# Appendix. Onsager–Kleiner symmetry of the conductivity and the anomalous Hall vector

## 1. Conventions and statement

A single magnetic domain of a crystal is in equilibrium at temperature $T$, with no applied magnetic field. Its static conductivity is defined by $j_i=\sigma_{ij}E_j$ in Cartesian axes, with repeated Cartesian indices summed. An element of its magnetic point group is an orthogonal matrix $R$, either alone (unprimed, $\theta=+1$) or combined with time reversal (primed, $\theta=-1$). Any accompanying translation is left implicit. The relation to be derived is

$$\sigma=R\,\sigma R^{-1}\ \ \text{(unprimed)},\qquad \sigma=R\,\sigma^{\mathsf T}R^{-1}\ \ \text{(primed)}.\tag{1}$$

The symmetric part $S$ and the Hall vector $\mathbf h$ are defined by

$$\sigma_{ij}=S_{ij}+\epsilon_{ijk}h_k,\qquad h_i=\tfrac12\epsilon_{ijk}\sigma_{jk},\qquad \mathbf j=S\mathbf E+\mathbf E\times\mathbf h.\tag{2}$$

## 2. First derivation: antiunitary symmetry in quantum linear response

Let $H$ be the Hamiltonian of a periodic volume $V$ of a non-superconducting crystal, with the magnetic order included as static exchange fields. Let $\mathbf J$ be the volume integral of the current density, and $\rho=e^{-\beta H}/Z$ with $\beta=1/k_BT$. For a uniform field switched on as $e^{\Gamma t/\hbar}$, Kubo's formula gives the linear response

$$\sigma_{ij}=\frac1V\int_0^\infty dt\,e^{-\Gamma t/\hbar}\int_0^\beta d\lambda\,\operatorname{Tr}\big[\rho\,J_j\,J_i(t+i\hbar\lambda)\big],$$

where $J_i(t)=e^{iHt/\hbar}J_ie^{-iHt/\hbar}$. The static conductivity is the limit $V\to\infty$ followed by $\Gamma\to0^+$.

Insert eigenstates $|n\rangle$ with energies $\mathcal E_n$ and populations $p_n$, and write $\Delta_{mn}=\mathcal E_m-\mathcal E_n$. The $\lambda$ integral gives

$$w_{mn}=p_n\int_0^\beta e^{-\lambda\Delta_{mn}}d\lambda=\frac{p_n-p_m}{\Delta_{mn}},$$

which becomes $\beta p_n$ for equal energies. The time integral gives $\hbar/(\Gamma-i\Delta_{mn})$, so

$$\sigma_{ij}=\sum_{m,n}K_{mn}\langle m|J_i|n\rangle\langle n|J_j|m\rangle,\qquad K_{mn}=\frac{\hbar}{V}\,\frac{w_{mn}}{\Gamma-i\Delta_{mn}}.\tag{3}$$

Since $K_{nm}=K_{mn}^*$, the tensor is real. Since $K_{mn}$ is a function of the two energies, the sum has the same value in every orthonormal eigenbasis.

**Unprimed operation.** It is represented by a unitary operator $U$ that commutes with $H$. The total current is a polar vector unaffected by translations, so $U^{-1}J_iU=R_{ik}J_k$. The states $|\tilde n\rangle=U|n\rangle$ form an eigenbasis with the same energies, and

$$\langle\tilde m|J_i|\tilde n\rangle=R_{ik}\langle m|J_k|n\rangle.$$

Evaluating (3) in this basis gives $\sigma_{ij}=R_{ik}R_{jl}\sigma_{kl}$, the first relation in (1).

**Primed operation.** It is represented by an antiunitary operator $A$ that commutes with $H$ and obeys $\langle Aa|Ab\rangle=\langle b|a\rangle$. Time reversal changes the sign of the current, so $A^{-1}J_iA=-R_{ik}J_k$. The states $|\tilde n\rangle=A|n\rangle$ again form an eigenbasis with the same energies, but bra and ket are now exchanged:

$$\langle\tilde m|J_i|\tilde n\rangle=\langle A^{-1}J_iA\,n|m\rangle=-R_{ik}\langle n|J_k|m\rangle.$$

In (3) the two minus signs cancel, and

$$\sigma_{ij}=R_{ik}R_{jl}\sum_{m,n}K_{mn}\langle m|J_l|n\rangle\langle n|J_k|m\rangle=R_{ik}R_{jl}\,\sigma_{lk}.$$

This is the second relation in (1). Both relations hold for each $V$ and $\Gamma$, and hence in the limit. A phase of $U$ or $A$ cancels between bra and ket, so the two double-group elements belonging to one $R$ give the same condition.

## 3. Second derivation: regression of thermal fluctuations

Embed a sphere of the crystal, of radius $r_0$ and volume $V$, in an ideal isotropic, nonmagnetic insulator of permittivity $\varepsilon_{\rm m}$. The bound charges of the crystal have a symmetric, positive permittivity tensor $\varepsilon_{\rm b}$. Let $V\mathbf P$ be the dipole moment of the displaced conduction charge. A uniform current gives $\dot{\mathbf P}=\mathbf j$ and a surface charge density $\mathbf P\cdot\mathbf n$, where $\mathbf n$ is the outward normal.

**Restoring field.** A uniform interior field $\mathbf E$ joins continuously to the exterior potential $-(\mathbf E\cdot\mathbf r)\,r_0^3/r^3$, whose radial field at the surface is $-2\mathbf E\cdot\mathbf n$. Gauss's law at the surface requires $-2\varepsilon_{\rm m}\mathbf E\cdot\mathbf n-(\varepsilon_{\rm b}\mathbf E)\cdot\mathbf n=\mathbf P\cdot\mathbf n$, so

$$\mathbf E=-\Lambda\mathbf P,\qquad \Lambda=(2\varepsilon_{\rm m}\mathbb 1+\varepsilon_{\rm b})^{-1}.$$

A uniform field drives a uniform current, so the configuration stays uniform as it relaxes.

**Equilibrium fluctuations.** Integrating the reversible work $-V\mathbf E\cdot d\mathbf P$ gives the free energy $\tfrac12V\,\mathbf P^{\mathsf T}\Lambda\mathbf P$. A neutral charge fluctuation with no dipole moment has no interaction energy with the uniform field, so it averages to zero at given $\mathbf P$. Define the correlation matrix $C(t)=\langle\mathbf P(t)\mathbf P(0)^{\mathsf T}\rangle$. Classical equipartition along the principal axes of $\Lambda$ gives

$$C(0)=\frac{k_BT}{V}\,\Lambda^{-1}.$$

**Regression.** By Onsager's regression hypothesis, the mean of $\mathbf P(t)$ at given $\mathbf P(0)$ follows the macroscopic law $\dot{\mathbf P}=-\sigma\Lambda\mathbf P$ for $t>0$. Thus $C(t)=e^{-\sigma\Lambda t}C(0)$, and $\Lambda$ cancels from the initial slope:

$$\sigma=-\frac{V}{k_BT}\,\frac{dC}{dt}\bigg|_{t\to0^+}.\tag{4}$$

This determines both the symmetric and the antisymmetric part of $\sigma$.

**Symmetry of histories.** Equilibrium is stationary, so shifting both times by $t$ gives

$$C(-t)=\langle\mathbf P(0)\mathbf P(t)^{\mathsf T}\rangle=C(t)^{\mathsf T}.$$

The sphere is mapped onto itself by every $R$, and $\mathbf P$ is a polar vector that is even under time reversal. An unprimed symmetry therefore makes the histories $\mathbf P(t)$ and $R\mathbf P(t)$ equally probable, whence $C(t)=R\,C(t)R^{-1}$. A primed symmetry makes $\mathbf P(t)$ and $R\mathbf P(-t)$ equally probable, whence

$$C(t)=R\,C(-t)R^{-1}=R\,C(t)^{\mathsf T}R^{-1}.$$

Differentiating these two identities at $t\to0^+$ and using (4) gives both relations in (1).

## 4. The Hall vector and the 31 groups

Transposition leaves $S$ unchanged and reverses $\mathbf h$. With the identity $R_{il}R_{jm}\epsilon_{lmk}=(\det R)\,\epsilon_{ijn}R_{nk}$, relation (1) separates into

$$S=RSR^{-1},\qquad \mathbf h=\theta\,(\det R)\,R\,\mathbf h.\tag{5}$$

The condition on $S$ is insensitive to the prime and to the sign of $R$. Hence $S$ follows the grey Laue group, obtained by adjoining inversion and time reversal. The condition on $\mathbf h$ is that of a time-odd axial vector, such as a magnetisation. A spontaneous Hall vector is therefore allowed in the same groups, and along the same directions, as a spontaneous magnetisation.

To count these ferromagnetic groups, take $\mathbf h\ne0$ and write $Q=(\det R)R$, a proper rotation. An unprimed element needs $Q\mathbf h=\mathbf h$, so it is a rotation or rotoinversion about $\mathbf h$. The crystallographic restriction leaves 13 choices for the unprimed subgroup $G_0$, listed below.

A primed element $g$ needs $Q\mathbf h=-\mathbf h$. It is thus a twofold rotation $2'$ perpendicular to $\mathbf h$, or a mirror $m'$ whose plane contains $\mathbf h$. Either kind squares to the identity and conjugates each element of $G_0$ into its inverse, so $G_0\cup gG_0$ is a group. The azimuth of $g$ fixes its orientation without changing its type. If $G_0$ consists of proper rotations, the coset $gG_0$ is all $2'$ or all $m'$, giving two groups. Otherwise the coset contains both kinds, giving one.

| Kind of $G_0$ | $G_0$ | $G_0\cup gG_0$ |
|---|---|---|
| proper | $1,\ 2,\ 3,\ 4,\ 6$ | $2',\ m';\ 2'2'2,\ m'm'2;\ 32',\ 3m';\ 42'2',\ 4m'm';\ 62'2',\ 6m'm'$ |
| improper, without inversion | $m,\ \bar4,\ \bar6$ | $m'm2',\ \bar42'm',\ \bar6m'2'$ |
| with inversion | $\bar1,\ 2/m,\ \bar3,\ 4/m,\ 6/m$ | $2'/m',\ mm'm',\ \bar3m',\ 4/mm'm',\ 6/mm'm'$ |

The total is $13+10+3+5=31$. In every other magnetic point group $\mathbf h=0$. The size of the net moment does not enter (5).

## 5. A kagome antiferromagnet with group $mm'm'$

Take a model hexagonal crystal with lattice vectors $a\hat{\mathbf y}$, $a(\sqrt3\,\hat{\mathbf x}+\hat{\mathbf y})/2$ and $c\hat{\mathbf z}$. For $\alpha=0,1,2$ let $\vartheta_\alpha=2\pi\alpha/3$ and $\mathbf e_\alpha=(\cos\vartheta_\alpha,\sin\vartheta_\alpha,0)$. Sites at $\pm[a\mathbf e_\alpha/(2\sqrt3)+c\hat{\mathbf z}/4]$ form two kagome layers per cell, with point group $6/mmm$. Both sites of label $\alpha$ carry the assumed moment

$$\boldsymbol\mu_\alpha=\mu\big(\cos(\varphi-\vartheta_\alpha),\ \sin(\varphi-\vartheta_\alpha),\ 0\big).$$

These moments sum to zero, whereas

$$\mathbf N=\tfrac23\sum_\alpha\mathbf e_\alpha(\mathbf e_\alpha\cdot\boldsymbol\mu_\alpha)=\mu(\cos\varphi,-\sin\varphi,0)$$

does not vanish. Each operation of the site structure carries the axis $\pm\mathbf e_\alpha$ of a site into that of its image. Hence $\mathbf N$ transforms as a magnetisation and is fixed by every symmetry of the ordered state.

Inversion is an unprimed symmetry. Reflection in a kagome plane reverses all moments, so $m_z'$ is a symmetry, and (5) gives $h_z=0$: the Hall vector lies in the kagome plane for every $\varphi$.

At $\varphi=0$ the reflection $y\to-y$ exchanges labels 1 and 2 and reverses the pattern, giving $m_y'$. The product of inversion, $m_y'$ and $m_z'$ is the unprimed $m_x$. The vector $\mathbf N$ excludes pure time reversal and the threefold axis, and $mmm$ has prime index 3 in $6/mmm$. The group is therefore $mm'm'$, and (5) gives

$$\sigma=\begin{pmatrix}S_{xx}&0&0\\0&S_{yy}&h_x\\0&-h_x&S_{zz}\end{pmatrix}.$$

A current density $j_y$ along $y$ then requires the transverse field

$$E_z=\frac{h_x\,j_y}{S_{yy}S_{zz}+h_x^2}.$$

Assume the model values $S_{yy}$ = 3.0 × 10⁵ S/m, $S_{zz}$ = 4.0 × 10⁵ S/m and $h_x$ = 1.0 × 10⁴ S/m. For $j_y$ = 1.0 × 10⁷ A/m² the model gives $E_z$ = 0.833 V/m. At $\varphi=\pi/2$ the mirror $m_y$ is unprimed and $m_x$ is primed, so $\mathbf h$ lies along $y$.

The transverse field first grows in proportion to $h_x$, peaks at 14.4 V/m where $h_x=\sqrt{S_{yy}S_{zz}}$, and then falls as $1/h_x$. The plot shows $E_z$ for $\varphi=0$, with $S_{yy}$, $S_{zz}$ and $j_y$ held at the values above, together with the linear form $h_xj_y/(S_{yy}S_{zz})$. The model value $h_x$ = 1.0 × 10⁴ S/m lies far below the peak, where the linear form exceeds the full result by only 0.083%.

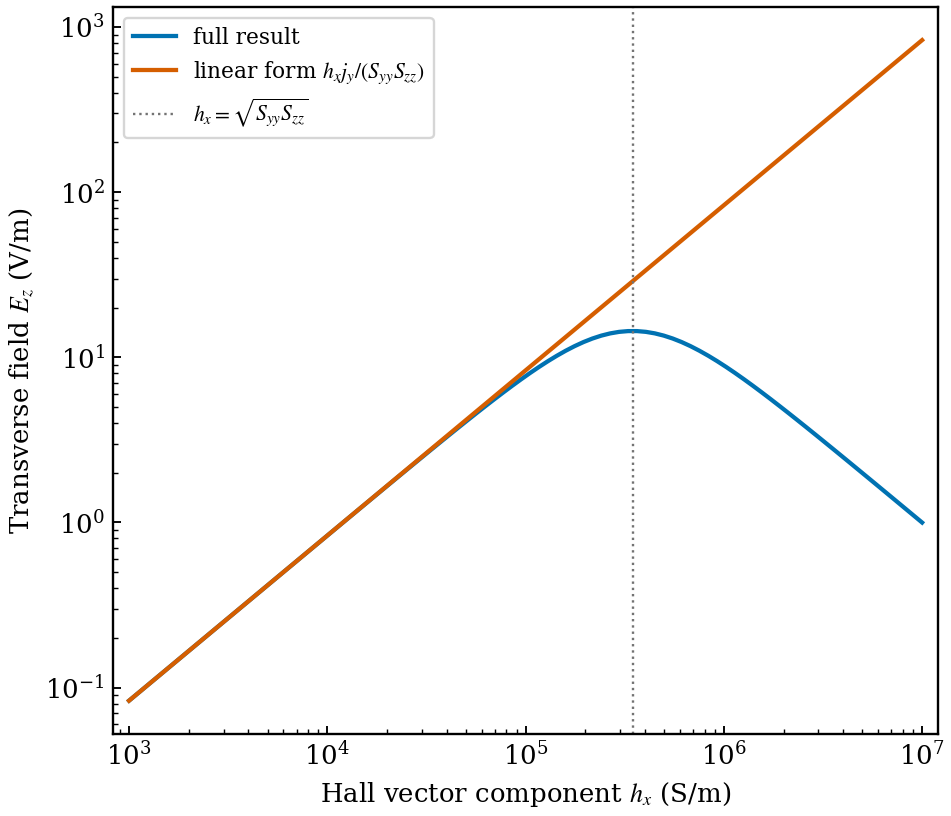

Membership of the 31 groups permits a Hall vector without forcing one. Suppose that the moments couple to the electron spin alone and that $H$ has no spin–orbit term. Time reversal followed by a spin rotation through $\pi$ about $z$ then restores every moment. This is an antiunitary symmetry with $R=\mathbb 1$, so Section 2 gives $\sigma=\sigma^{\mathsf T}$ and $\mathbf h=0$.

## 6. What each route assumes

**Both routes** assume a single domain in equilibrium, a response linear in a uniform field, and magnetic order that stays fixed during the response. Both take time reversal, combined with $R$, to be a symmetry of the dynamics for each primed element.

**The linear-response route** assumes a Hamiltonian that commutes with the unitary and antiunitary operators of the group, a canonical ensemble, a non-superconducting state, and the existence of the limits in $V$ and $\Gamma$. It uses no relaxation law and no independent-electron approximation.

**The fluctuation route** assumes a local bulk conductivity, quasi-static fields, a surface that does not lower the symmetry, and stationary classical fluctuations that obey the regression hypothesis. The relaxation times set by $\sigma\Lambda$ must be long compared with $\hbar/k_BT$ and with the memory time of the current, and $t\to0^+$ in (4) is taken on that slow scale. These times grow with $\varepsilon_{\rm m}$, which can be chosen freely because it cancels from (4). This route uses no Hamiltonian, eigenstates or operator representation of the group.